\section*{Temperature and entropy loss of a thermostatted Cu$_{13}$ cluster}

\subsection*{Problem}

A cluster of $N=13$ copper atoms is modelled as classical point particles of equal mass $m$. The vectors $q$ and $p$ collect the $3N$ coordinates and momenta, which obey
\begin{equation}\label{eq:motion}
\dot q=\frac{p}{m},\qquad \dot p=F-\alpha p,\qquad F=-\nabla U(q)+F_{\mathrm d}(q,t).
\end{equation}
The potential $U$ and the driving force $F_{\mathrm d}$ are smooth and independent of the momenta. The multiplier $\alpha$ of the Gaussian thermostat holds the kinetic energy $K=p^2/2m$ at
\begin{equation}\label{eq:K0}
K_0=\tfrac32 NkT_{\mathrm{nom}}=504.1\ \mathrm{meV},
\end{equation}
where $T_{\mathrm{nom}}=300$ K is the nominal temperature and $k=0.08617$ meV/K is Boltzmann's constant. Consider two cases.

\begin{itemize}
\item[A.] \emph{Held cluster.} $U$ includes a fixed external potential that binds the cluster, and $K=K_0$ is the single constraint.
\item[B.] \emph{Free cluster.} $U$ is invariant under translations and rotations, and $F_{\mathrm d}$ exerts no net force and no net torque. The centre of mass $\mathbf R$, the total momentum $\mathbf P$ and the angular momentum $\mathbf L$ start at zero. Collinear configurations are excluded.
\end{itemize}

Assume that $U$ confines the atoms so that its Boltzmann factor can be normalised, that the initial ensemble has a smooth density of finite entropy on the constraint surface, and that the ensemble averages $\langle\cdots\rangle$ used below exist.

\begin{itemize}
\item[(a)] Find the rate of phase-space compression and relate it to the Gibbs entropy $S$.
\item[(b)] For $F_{\mathrm d}=0$, find a stationary density and its temperature $T$. Which $K_0$ would give $T=300$ K?
\item[(c)] With the drive on, $\langle U\rangle$ settles to a constant, and the power $W=F_{\mathrm d}\cdot p/m$ settles to the mean value $\langle W\rangle=1.0$ nW. Find $\langle\alpha\rangle$, $dS/dt$, and the time in which the effective phase volume $e^{S/k}$ halves.
\end{itemize}

\subsection*{Solution}

\paragraph{At the equations of motion: what fixes $\alpha$?}
A dot denotes the derivative along a trajectory. The condition $\dot K=p\cdot(F-\alpha p)/m=0$ gives
\begin{equation}\label{eq:alpha}
\alpha=\frac{F\cdot p}{p^2}.
\end{equation}
With this choice every value of $K$ is conserved. Since $F\cdot p/m=W-\dot U$ and $p^2/m=2K_0$, Eq.~\eqref{eq:alpha} is also an energy balance:
\begin{equation}\label{eq:balance}
2K_0\,\alpha=W-\dot U .
\end{equation}
The left side is the power that the thermostat removes.

\paragraph{At the divergence: why $3N-1$ and not $3N$?}
Write $\Gamma=(q,p)$ and $\Lambda=\partial_\Gamma\cdot\dot\Gamma$. The velocity $\dot q$ does not depend on $q$, and $F$ does not depend on $p$, so the divergence comes from the term $-\alpha p$. The multiplier must be differentiated too. It is homogeneous of degree $-1$ in $p$, so Euler's theorem gives $p\cdot\partial_p\alpha=-\alpha$, and
\begin{equation}\label{eq:Lambda}
\Lambda=-3N\alpha-p\cdot\partial_p\alpha=-(3N-1)\,\alpha .
\end{equation}

\paragraph{At the word ``volume'': which volume is compressed?}
The ensemble lives on the constraint surface. Its density $\rho$ is therefore taken relative to the measure $d\mu=w\,d\Gamma$, with
\begin{equation}
w_{\mathrm A}=\delta(K-K_0),\qquad
w_{\mathrm B}=\delta(K-K_0)\,\delta^3(\mathbf R)\,\delta^3(\mathbf P)\,\delta^3(\mathbf L).
\end{equation}
An element $d\mu$ carried by the flow grows at the relative rate $\Lambda_\mu$ given by $\Lambda_\mu w=\Lambda w+\dot w$. In case A, $\dot w=0$ because $K$ is conserved. In case B the net force and net torque vanish, so
\begin{equation}
\dot{\mathbf R}=\frac{\mathbf P}{Nm},\qquad \dot{\mathbf P}=-\alpha\mathbf P,\qquad \dot{\mathbf L}=-\alpha\mathbf L ,
\end{equation}
and all three vectors stay zero. The derivative of $\delta^3(\mathbf R)$ is proportional to $\mathbf P$ and vanishes on multiplication by $\delta^3(\mathbf P)$. The function $\delta^3(\mathbf P)$ is homogeneous of degree $-3$, so its derivative is $-\alpha\,\mathbf P\cdot\partial_{\mathbf P}\delta^3(\mathbf P)=3\alpha\,\delta^3(\mathbf P)$, and likewise for $\mathbf L$. Hence $\dot w_{\mathrm B}=6\alpha w_{\mathrm B}$, and
\begin{equation}\label{eq:f}
\Lambda_\mu=-f\alpha,\qquad f_{\mathrm A}=3N-1=38,\qquad f_{\mathrm B}=3N-7=32.
\end{equation}
For the free cluster, six of the directions counted in Eq.~\eqref{eq:Lambda} lead off the surface and drop out.

\paragraph{At the entropy: where does the sign come from?}
The probability $\rho\,d\mu$ in a moving element is conserved, so along a trajectory
\begin{equation}\label{eq:liouville}
\frac{d\ln\rho}{dt}=-\Lambda_\mu=f\alpha .
\end{equation}
Define $S=-k\int\rho\ln\rho\,d\mu$, with $\mu$ measured in a fixed unit whose choice adds a constant to $S$. Label each element by its starting point. Its probability is then independent of time, and the time derivative acts on $\ln\rho$ alone:
\begin{equation}\label{eq:entropy}
\frac{dS}{dt}=-k\left\langle\frac{d\ln\rho}{dt}\right\rangle=k\langle\Lambda_\mu\rangle=-fk\langle\alpha\rangle .
\end{equation}
Compression raises the density and lowers the entropy. Equations~\eqref{eq:f} and \eqref{eq:entropy} answer part (a).

\paragraph{At the stationary density: what selects $T$?}
Set $F_{\mathrm d}=0$ and try $\rho_0=e^{-U/kT}/Z$, where $Z$ normalises it. Equation~\eqref{eq:balance} with $W=0$ gives
\begin{equation}
\frac{d\ln\rho_0}{dt}=-\frac{\dot U}{kT}=\frac{2K_0}{kT}\,\alpha .
\end{equation}
The time-independent function $\rho_0$ solves Eq.~\eqref{eq:liouville} when the coefficients of $\alpha$ agree:
\begin{equation}\label{eq:T}
kT=\frac{2K_0}{f}.
\end{equation}
In case A the invariant density in the full phase space is thus proportional to $\delta(K-K_0)\,e^{-U/kT}$, with $kT=2K_0/(3N-1)$.

\paragraph{At the name ``temperature'': why $T$ and not $T_{\mathrm{nom}}$?}
At fixed $q$ the conditions $\mathbf P=\mathbf L=0$ are linear in $p$, and $K$ is isotropic in $p$. In both cases the momentum integral therefore splits into a factor that may depend on $q$ and a radial integral that does not. Replacing $\delta(K-K_0)$ by $e^{-K/kT}$ changes the radial integral and leaves the other factor alone. The positions are consequently distributed as in the canonical ensemble at $T$, with the same constraints on $\mathbf R$, $\mathbf P$ and $\mathbf L$ in case B.

Equations~\eqref{eq:K0} and \eqref{eq:T} give $T=(3N/f)\,T_{\mathrm{nom}}$, or
\begin{equation}
T_{\mathrm A}=\frac{2\times 504.1\ \mathrm{meV}}{38\times 0.08617\ \mathrm{meV/K}}=308\ \mathrm K,
\qquad T_{\mathrm B}=366\ \mathrm K .
\end{equation}
The relative finite-$N$ corrections to $T_{\mathrm{nom}}$ are $1/(3N-1)=2.63\,\%$ and $7/(3N-7)=21.9\,\%$. To obtain $T=300$ K, the thermostat must be set to $K_0=fkT/2$, which is 491 meV for the held cluster and 414 meV for the free one. This answers part (b).

The gap between the free and the held cluster widens quickly as the cluster shrinks, because the six directions removed in case B are a growing share of the total. The curves show $T=(3N/f)\,T_{\mathrm{nom}}$ against $N$ at fixed $T_{\mathrm{nom}}=300$ K, with $N=13$ marked. At large $N$ both approach $T_{\mathrm{nom}}$ from above, with an excess that falls as $1/N$ and is about seven times larger for the free cluster.

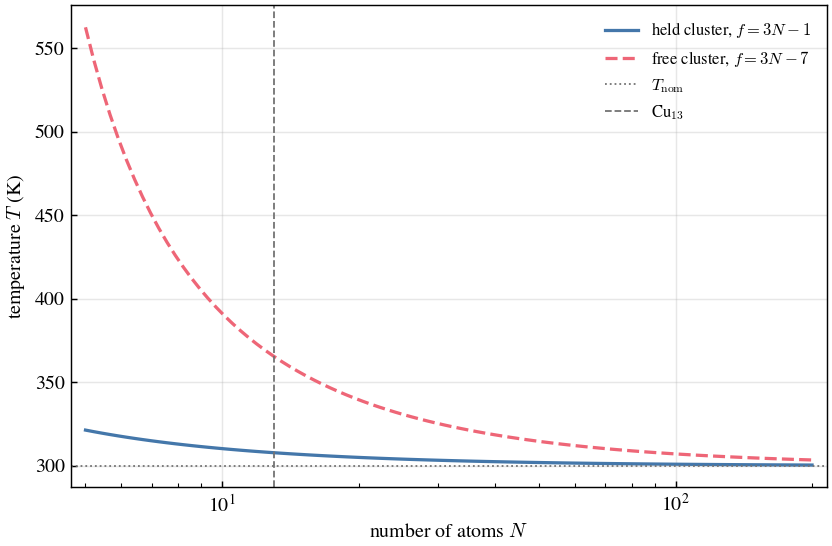

\paragraph{At the dissipated power: which $T$ divides it?}
With the drive on, let $T$ still be defined by Eq.~\eqref{eq:T}, so that it is the temperature of the undriven ensemble with the same $K_0$. Inserting the average of Eq.~\eqref{eq:balance} into Eq.~\eqref{eq:entropy} gives, at any time,
\begin{equation}\label{eq:general}
\frac{dS}{dt}=\frac1T\left(\frac{d\langle U\rangle}{dt}-\langle W\rangle\right).
\end{equation}
Once $\langle U\rangle$ is constant, the thermostat removes the whole mean power supplied, and
\begin{equation}\label{eq:steady}
\langle\alpha\rangle=\frac{\langle W\rangle}{2K_0},\qquad
\frac{dS}{dt}=-fk\langle\alpha\rangle=-\frac{\langle W\rangle}{T}.
\end{equation}

\paragraph{At the word ``steady'': what has stopped changing?}
A time-independent density of finite entropy would have constant $S$ and $\langle U\rangle$, and Eq.~\eqref{eq:general} would force $\langle W\rangle=0$. In part (c) the averages $\langle U\rangle$ and $\langle W\rangle$ are steady, while $\rho$ keeps contracting and $S$ falls linearly in time.

The opposite sign cannot persist. By Gibbs' inequality the relative entropy
\begin{equation}
D=\int\rho\ln\frac{\rho}{\rho_0}\,d\mu=-\frac Sk+\frac{\langle U\rangle}{kT}+\ln Z
\end{equation}
is non-negative, and Eq.~\eqref{eq:general} gives $dD/dt=\langle W\rangle/kT$. A constant negative mean power would drive $D$ below zero, so a lasting steady state has $\langle W\rangle\ge0$.

\paragraph{At the numbers: what depends on the count $f$?}
The mean multiplier is the same in both cases. With $1.0\ \mathrm{nW}=6.242\ \mathrm{eV/ns}$,
\begin{equation}
\langle\alpha\rangle=\frac{6.242\ \mathrm{eV/ns}}{2\times 0.5041\ \mathrm{eV}}=6.19\ \mathrm{ns^{-1}} .
\end{equation}
The entropy rates of Eq.~\eqref{eq:steady} differ through $f$:
\begin{align}
\frac{dS_{\mathrm A}}{dt}&=-235\ k\,\mathrm{ns^{-1}}=-3.25\ \mathrm{pW/K},\\
\frac{dS_{\mathrm B}}{dt}&=-198\ k\,\mathrm{ns^{-1}}=-2.74\ \mathrm{pW/K}.
\end{align}
Dividing the power by $T_{\mathrm{nom}}$ instead of $T$ would overstate these losses by the factor $3N/f$, that is, by $2.63\,\%$ and $21.9\,\%$. The effective volume $e^{S/k}$ decays as $e^{-f\langle\alpha\rangle t}$ and halves in the time
\begin{equation}
t_{1/2}=\frac{\ln2}{f\langle\alpha\rangle}=\frac{kT\ln2}{\langle W\rangle},
\end{equation}
which is 2.95 ps for the held cluster and 3.50 ps for the free one. In each such interval the thermostat removes the mean energy $kT\ln2$.